\section{Where the canard explosion sits}

A canard is an orbit that follows an attracting branch of slow states through a fold and then follows the repelling branch beyond it. This page derives the bias at which a tunnel-diode oscillator has cycles containing such an orbit, and shows that cycles of very different sizes share almost the same bias.

\subsection{Circuit, premises and scaling}

A voltage source $V_b$, an inductance $L$ and a diode are in series. A constant capacitance $C$ lies across the diode, and there is no series resistance. With diode voltage $V$ and inductor current $i$,
\begin{equation}
C\frac{dV}{dt}=i-I(V),\qquad L\frac{di}{dt}=V_b-V .
\label{circuit}
\end{equation}
The diode is a model with a cubic characteristic. It has a current peak at $V_p$ and a valley at $V_v>V_p$. Put $V_m=(V_p+V_v)/2$, $V_s=(V_v-V_p)/2$, $I_s=\tfrac34(I_p-I_v)$, and
\begin{equation}
I=I_m-I_s\left(\frac{x^3}{3}-x\right),\qquad x=\frac{V_m-V}{V_s}.
\label{diode}
\end{equation}
The peak is at $x=1$ and the valley at $x=-1$, so increasing $x$ means decreasing voltage. Write $i=I_m-I_s y$ and measure time in units of $LI_s/V_s$. Then \eqref{circuit} becomes
\begin{equation}
\varepsilon\dot x=y-f(x),\quad \dot y=a-x,\quad f(x)=\frac{x^3}{3}-x,
\label{vdp}
\end{equation}
\begin{equation}
\varepsilon=\frac{C V_s^2}{L I_s^2},\qquad a=\frac{V_m-V_b}{V_s}.
\label{par}
\end{equation}
The premise for all that follows is small $\varepsilon>0$. Statements with $O(\cdot)$ hold as $\varepsilon\to0$, with all other named quantities fixed.

The height above the fold at $x=1$ is
\begin{equation}
h(x)=f(x)+\frac23=\frac{(x-1)^2(x+2)}{3},\qquad h'(x)=x^2-1 .
\label{height}
\end{equation}
Since $\partial\dot x/\partial x=(1-x^2)/\varepsilon$, the curve $y=f(x)$ attracts in the fast direction for $|x|>1$ and repels for $|x|<1$.

\subsection{The Hopf point}

The equilibrium is $x=a$, $y=f(a)$. Linearising \eqref{vdp} there gives
\begin{equation}
\lambda^2-\frac{1-a^2}{\varepsilon}\lambda+\frac1\varepsilon=0 .
\label{hopf}
\end{equation}
At $a=1$ the roots are $\pm i/\sqrt\varepsilon$, and their real part $(1-a^2)/(2\varepsilon)$ crosses zero with slope $-1/\varepsilon$. By the Hopf theorem a family of small cycles branches off at $a=1$, that is, at $V_b=V_p$. For $0<a<1$ with $(1-a^2)^2<4\varepsilon$ the equilibrium is an unstable focus.

\subsection{A slow manifold regular through the fold}

Use the speed $u=\dot x$ as a function of $x$. Differentiating the first equation of \eqref{vdp} gives $\varepsilon\dot u=a-x+(1-x^2)u$, and $\dot u=u\,u'$ with $u'=du/dx$. Hence
\begin{equation}
\varepsilon u u'=(1-x^2)u+a-x .
\label{speed}
\end{equation}
Insert $u=u_0+\varepsilon u_1+\varepsilon^2u_2+\dots$ and $a=a_0+\varepsilon a_1+\varepsilon^2a_2+\dots$. The first three orders read
\begin{equation}
\begin{aligned}
(1-x^2)u_0&=x-a_0,\\
(1-x^2)u_1&=u_0u_0'-a_1,\\
(1-x^2)u_2&=(u_0u_1)'-a_2 .
\end{aligned}
\label{orders}
\end{equation}
The left sides vanish at $x=1$. Each $u_k$ is therefore regular there if and only if the right side vanishes too, and this fixes $a_k$.

Order zero gives $a_0=1$ and $u_0=-1/(1+x)$. Then $u_0u_0'=-1/(1+x)^3$, so $a_1=-\tfrac18$. With $\sigma=1+x$ and $1-x^2=-\sigma(\sigma-2)$,
\begin{equation}
u_1=\frac{\frac18-\sigma^{-3}}{-\sigma(\sigma-2)}
=-\frac{\sigma^2+2\sigma+4}{8\sigma^4}.
\label{u1}
\end{equation}
It follows that $u_0u_1=\tfrac18(\sigma^{-3}+2\sigma^{-4}+4\sigma^{-5})$ and
\begin{equation}
a_2=(u_0u_1)'\Big|_{\sigma=2}
=-\frac18\left(\frac3{16}+\frac8{32}+\frac{20}{64}\right)=-\frac3{32}.
\label{a2}
\end{equation}
Define the truncated quantities
\begin{equation}
A=1-\frac{\varepsilon}{8}-\frac{3\varepsilon^2}{32},\qquad
U=u_0+\varepsilon u_1+\varepsilon^2u_2 .
\label{A}
\end{equation}
They satisfy
\begin{equation}
\varepsilon UU'=(1-x^2)U+A-x+\rho,\qquad |\rho|\le r\varepsilon^3,
\label{rho}
\end{equation}
on any fixed interval $[x_1,x_2]$ with $-1<x_1<1<x_2$, where $r>0$ is a constant. So far the series is formal. The next two sections prove that true cycles have $a=A+O(\varepsilon^3)$.

\subsection{Comparison identity}

Let $u\le0$ solve \eqref{speed}, and set $\delta=a-A$ and $W=(u^2-U^2)/2$. Subtract \eqref{rho} from \eqref{speed} and use $u-U=2W/(u+U)$:
\begin{equation}
\varepsilon W'=(x^2-1)\kappa W+\delta-\rho,\qquad
\kappa=\frac{2}{|u|+|U|}>0 .
\label{W}
\end{equation}
Define
\begin{equation}
\varphi(x)=\int_1^x(s^2-1)\kappa(s)\,ds\ \ge 0 .
\label{phi}
\end{equation}
This is non-negative on both sides of $x=1$, because integrand and direction of integration change sign together. Equation \eqref{W} is then
\begin{equation}
\left(We^{-\varphi/\varepsilon}\right)'=\frac{\delta-\rho}{\varepsilon}\,e^{-\varphi/\varepsilon}.
\label{master}
\end{equation}

\subsection{Cycles of every prescribed shape}

\textbf{Claim.} Fix $x_1\in(-1,1)$ and $v\ge0$. For all sufficiently small $\varepsilon$ there is an $a$ with $|a-A|\le2r\varepsilon^3$ for which a closed orbit passes through the point $Q$ given by $x=x_1$, $\dot x=-v$.

Let $a$ lie in the stated interval. Then $a<1$, and $1-a^2=O(\varepsilon)$ makes the equilibrium an unstable focus. Two facts are used repeatedly.
\begin{itemize}
\item[(i)] At $u=0$, $\varepsilon\dot u=a-x$. In forward time $u$ can turn from negative to positive at $x<a$ but not at $x>a$, and from positive to negative at $x>a$ but not at $x<a$.
\item[(ii)] On a bounded half-orbit, $x$ cannot be monotone for all time. Otherwise the limit set would be an invariant set on a line $x=\mathrm{const}$, hence the equilibrium. That is a focus, and $x$ oscillates on orbits tending to it.
\end{itemize}

\textbf{Backward from $Q$.} By (i), $u<0$ until $x$ has risen to $a$. Take $M>\max(v,1/(1+x_1))$. At $u=-M$, \eqref{speed} gives $\varepsilon u'=1-x^2-(a-x)/M>(1-x)(1+x-1/M)>0$, so $|u|\le M$ on $[x_1,a]$. By (ii) the orbit reaches $x=a$, with some speed $u_b<0$.

\textbf{Forward from $Q$.} The orbit makes a loop in four stages.
\begin{enumerate}
\item While $x<a$, $y$ increases and stays above $y_Q=f(x_1)-\varepsilon v$. As long as $u<0$, $f(x)>y\ge y_Q$ bounds $x$ from below, and $y<2/3$. By (ii) $u$ returns to zero and becomes positive.
\item Now $x$ rises. If $y$ reaches 1, then $\varepsilon\dot x\ge1/3$, because $f\le2/3$ for $x\le2$, and $x=a$ follows within a time $O(\varepsilon)$. Hence $y\le1+O(\varepsilon)$, and by (ii) $x=a$ is reached.
\item Fix $x_2>1$ with $h(x_2)<h(x_1)$. On $[a,x_2]$ the difference $y-f(x)$ starts no smaller than $h(x_1)-h(x_2)-O(\varepsilon)$. The crossing takes a time $O(\varepsilon)$, in which $y$ drops by $O(\varepsilon)$, so the orbit passes $x_2$. Since $f(x)<y$ bounds $x$, (ii) makes it turn back.
\item By (i), $u<0$ from there until $x=a$. Fix $x_3\in(1,x_2)$ and enlarge $M$ beyond $x_3/(x_3^2-1)$. At $u=-M$ and $x\ge x_3$, $\varepsilon\dot u=a-x+(x^2-1)M>0$, so $|u|\le M$ for $x\ge x_3$. Between $x_3$ and $a$, \eqref{speed} bounds $|u'|$ wherever $|u|\ge1$, so the orbit stays bounded. By (ii) it reaches $x=a$, with some speed $u_f<0$.
\end{enumerate}

\textbf{Closing the orbit.} The orbit is closed if $u_b=u_f$. Let $W_b$ and $W_f$ belong to the backward piece on $[x_1,a]$ and the forward piece on $[a,x_2]$, and let $\kappa$ in \eqref{phi} be that of the respective piece. Integrating \eqref{master} over both pieces and adding gives
\begin{equation}
\begin{aligned}
\frac{u_b^2-u_f^2}{2}\,e^{-\varphi(a)/\varepsilon}
={}&\frac1\varepsilon\int_{x_1}^{x_2}(\delta-\rho)e^{-\varphi/\varepsilon}dx\\
&+W_b(x_1)e^{-\varphi(x_1)/\varepsilon}-W_f(x_2)e^{-\varphi(x_2)/\varepsilon}.
\end{aligned}
\label{gap}
\end{equation}
For small $\varepsilon$ also $|U|\le M$, so $|W|\le M^2/2$ at both ends, and $\kappa\ge1/M$ on $[x_1,a]$ and $[x_3,x_2]$. By \eqref{height}, $\varphi(x_1)\ge[h(x_1)-h(a)]/M$ and $\varphi(x_2)\ge[h(x_2)-h(x_3)]/M$. The last two terms of \eqref{gap} are therefore exponentially small in $1/\varepsilon$.

For $|x-1|\le\sqrt\varepsilon\le1$, \eqref{height} gives $h\le4\varepsilon/3$. There $|U|\ge1/4$ for small $\varepsilon$, since $u_0(1)=-1/2$, so $\kappa\le8$ and $\varphi\le32\varepsilon/3$. Consequently
\begin{equation}
\int_{x_1}^{x_2}e^{-\varphi/\varepsilon}dx\ \ge\ c\sqrt\varepsilon,\qquad c=2e^{-32/3}.
\label{lower}
\end{equation}
At $\delta=\pm2r\varepsilon^3$ the integral term in \eqref{gap} has the sign of $\delta$ and a magnitude of at least $c\,r\,\varepsilon^{5/2}$, which exceeds the exponentially small terms. The gap thus changes sign between these two values. It depends continuously on $a$, because both pieces cross $x=a$ with non-zero speed. By the intermediate value theorem it vanishes at some $a$ in between, which proves the claim. The cycles obtained satisfy
\begin{equation}
a=1-\frac{\varepsilon}{8}-\frac{3\varepsilon^2}{32}+O(\varepsilon^3).
\label{result}
\end{equation}

\subsection{The family runs from small to relaxation size}

\textbf{Small cycles: $v=0$.} The leftmost point is $x_1$, which may be any fixed value between $-1$ and 1. On the way from $x_1$ to $a$, $u>0$ and \eqref{speed} gives $\varepsilon uu'\ge a-x$, hence $\varepsilon u^2/2\ge(a-x)(x-x_1)$. The rise of $y$ is
\begin{equation}
\int_{x_1}^{a}\frac{a-x}{u}\,dx\le\sqrt{\frac\varepsilon2}\int_{x_1}^{a}\sqrt{\frac{a-x}{x-x_1}}\,dx=O(\sqrt\varepsilon).
\label{rise}
\end{equation}
The right turning point therefore tends to the point $x>1$ with $h(x)=h(x_1)$. As $x_1$ is chosen closer to 1, the cycle shrinks towards the fold.

\textbf{Relaxation cycles: $v>1/(1+x_1)$.} Choose $x_4\in(-1,x_1)$ with $1+x_4>1/v$. On $[x_4,x_1]$, \eqref{speed} gives $\varepsilon u'>(1-x)(1+x_4-1/v)$, which has a positive lower bound. As $x$ falls, $|u|$ grows to order $1/\varepsilon$, and at $x_4$ the orbit lies a fixed distance below the curve $y=f(x)$. That curve rises towards $x=-1$, while $y$ changes by $O(\varepsilon)$ during the fast motion, so the orbit turns at some $x<-1$. It comes back across $x=-1$ with $u>0$, hence with $y>2/3$. Since $f<2/3$ for $-1<x<2$, the argument of stage 3 carries it past any fixed $x<2$. The cycle thus spans both folds.

\subsection{Width of the explosion}

Take two cycles from the claim, with speeds $u,\tilde u$ and parameters $a,\tilde a$. Let $\hat x$ be the larger of their two values of $x_1$, and choose a common $x_2$ with $h(x_2)<h(\hat x)$.

First, each speed tends to $u_0$ uniformly on $[\hat x+\eta,x_2-\eta]$ for every small fixed $\eta>0$. To see this, integrate \eqref{master} between $x$ and the end of $[\hat x,x_2]$ on the same side of 1. The boundary term is exponentially small. In the integral, $\varphi$ is at least $\varphi(x)$, so the integral contributes $O(\varepsilon^2)$ to $W(x)$. Hence $W\to0$ and $u\to u_0$.

Now compare the two cycles with each other. In \eqref{W} replace $U$ by $\tilde u$, $\delta$ by $a-\tilde a$ and $\rho$ by 0. With $W=(u^2-\tilde u^2)/2$ and $\kappa=2/(|u|+|\tilde u|)$, integration over $[\hat x,x_2]$ gives
\begin{equation}
\begin{aligned}
(a-\tilde a)\int_{\hat x}^{x_2}e^{-\varphi/\varepsilon}dx
=\varepsilon\big[&W(x_2)e^{-\varphi(x_2)/\varepsilon}\\
&-W(\hat x)e^{-\varphi(\hat x)/\varepsilon}\big].
\end{aligned}
\label{width}
\end{equation}
Near $x=1$ both speeds tend to $u_0$, so $\kappa$ is bounded there, and the integral is again at least of order $\sqrt\varepsilon$. Inside the interval $\kappa\to1/|u_0|=1+x$, and $\eta$ is arbitrary. In the limit the exponents $\varphi(\hat x)$ and $\varphi(x_2)$ are thus no smaller than $K(\hat x)$ and $K(x_2)$, where
\begin{equation}
\begin{aligned}
K(x)&=\int_1^x(s^2-1)(1+s)\,ds\\
&=2(x-1)^2+\frac43(x-1)^3+\frac14(x-1)^4 .
\end{aligned}
\label{K}
\end{equation}
Because $(s^2-1)\,ds=dh$, the factor $1+s$ makes $K>2h$ to the right of the fold and $K<2h$ to the left. Choosing $h(x_2)$ close enough to $h(\hat x)$ gives $K(x_2)>K(\hat x)$, and the left end decides:
\begin{equation}
\limsup_{\varepsilon\to0}\ \varepsilon\ln|a-\tilde a|\ \le\ -K(\hat x).
\label{window}
\end{equation}
A small cycle of fixed size and a relaxation cycle therefore have parameters that differ by no more than $e^{-(K(\hat x)-\eta)/\varepsilon}$, for any $\eta>0$ and small enough $\varepsilon$. This is the canard explosion. Its distance from the Hopf point is of order $\varepsilon$, by \eqref{result}.

\subsection{Numerical illustration: bias near the current peak}

With \eqref{par}, the explosion lies at the bias
\begin{equation}
V_b=V_p+V_s\left(\frac{\varepsilon}{8}+\frac{3\varepsilon^2}{32}\right)+O(V_s\varepsilon^3).
\label{bias}
\end{equation}
All parameters here are assumed and define a model diode: $V_p=$ 110 mV, $V_v=$ 310 mV, a peak-to-valley current difference of 0.8 mA, $C=$ 9 pF and $L=$ 5 $\mu$H. The offset $I_m$ is set so that $I(0)=0$, which gives a peak current of 0.992 mA and a valley current of 0.192 mA.

\begin{enumerate}
\item The scales are $V_s=$ 100 mV and $I_s=$ 0.600 mA, so $\varepsilon=$ 0.0500.
\item Equation \eqref{A} gives $A=$ 0.99352, compared with $a=1$ at the Hopf point.
\item The Hopf bias is $V_p$. The explosion, from \eqref{bias} without its remainder, lies 0.648 mV above it, at $V_b=$ 110.648 mV.
\item Let the smaller of two cycles turn at $x=0$, the mid-voltage $V_m=$ 210 mV, and let the larger be a relaxation cycle with $x_1=0$. Then $K(0)=11/12$ and $K(0)/\varepsilon=$ 18.3. The voltage scale $V_s e^{-K(0)/\varepsilon}$ is 1.09 nV. It shows the exponential factor of the window, whose prefactor is not determined here.
\end{enumerate}

For this model diode, the bias offset of the explosion from the Hopf point is thus more than a thousand times the voltage scale of its exponential factor.

As the capacitance decreases, the exponential voltage scale $V_s e^{-K(0)/\varepsilon}$ falls by many orders of magnitude, while the bias offset of the explosion shrinks only roughly in proportion to $C$. Both are plotted against $C$ at fixed $L=$ 5 $\mu$H, $V_s=$ 100 mV and $I_s=$ 0.600 mA, with the offset taken from \eqref{bias} without its remainder. The vertical line marks the value used above, $C=$ 9 pF.

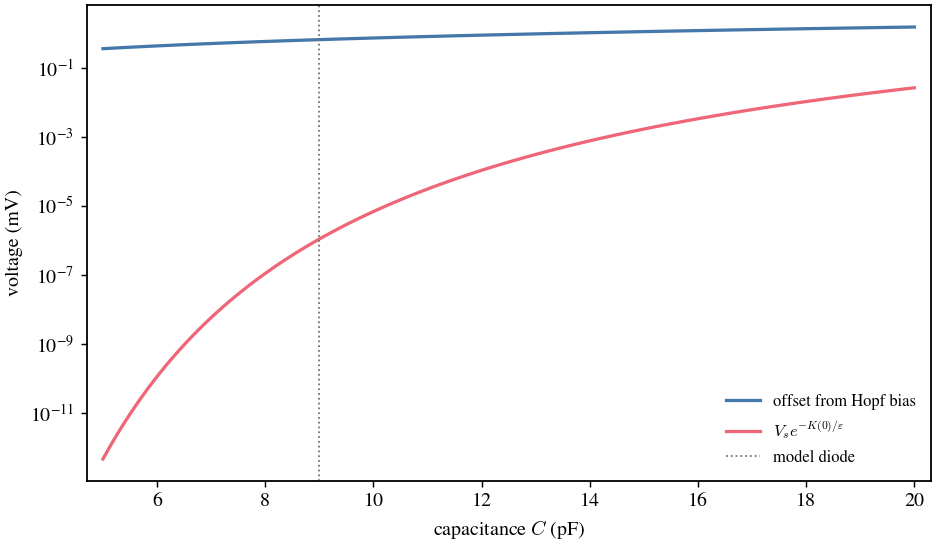

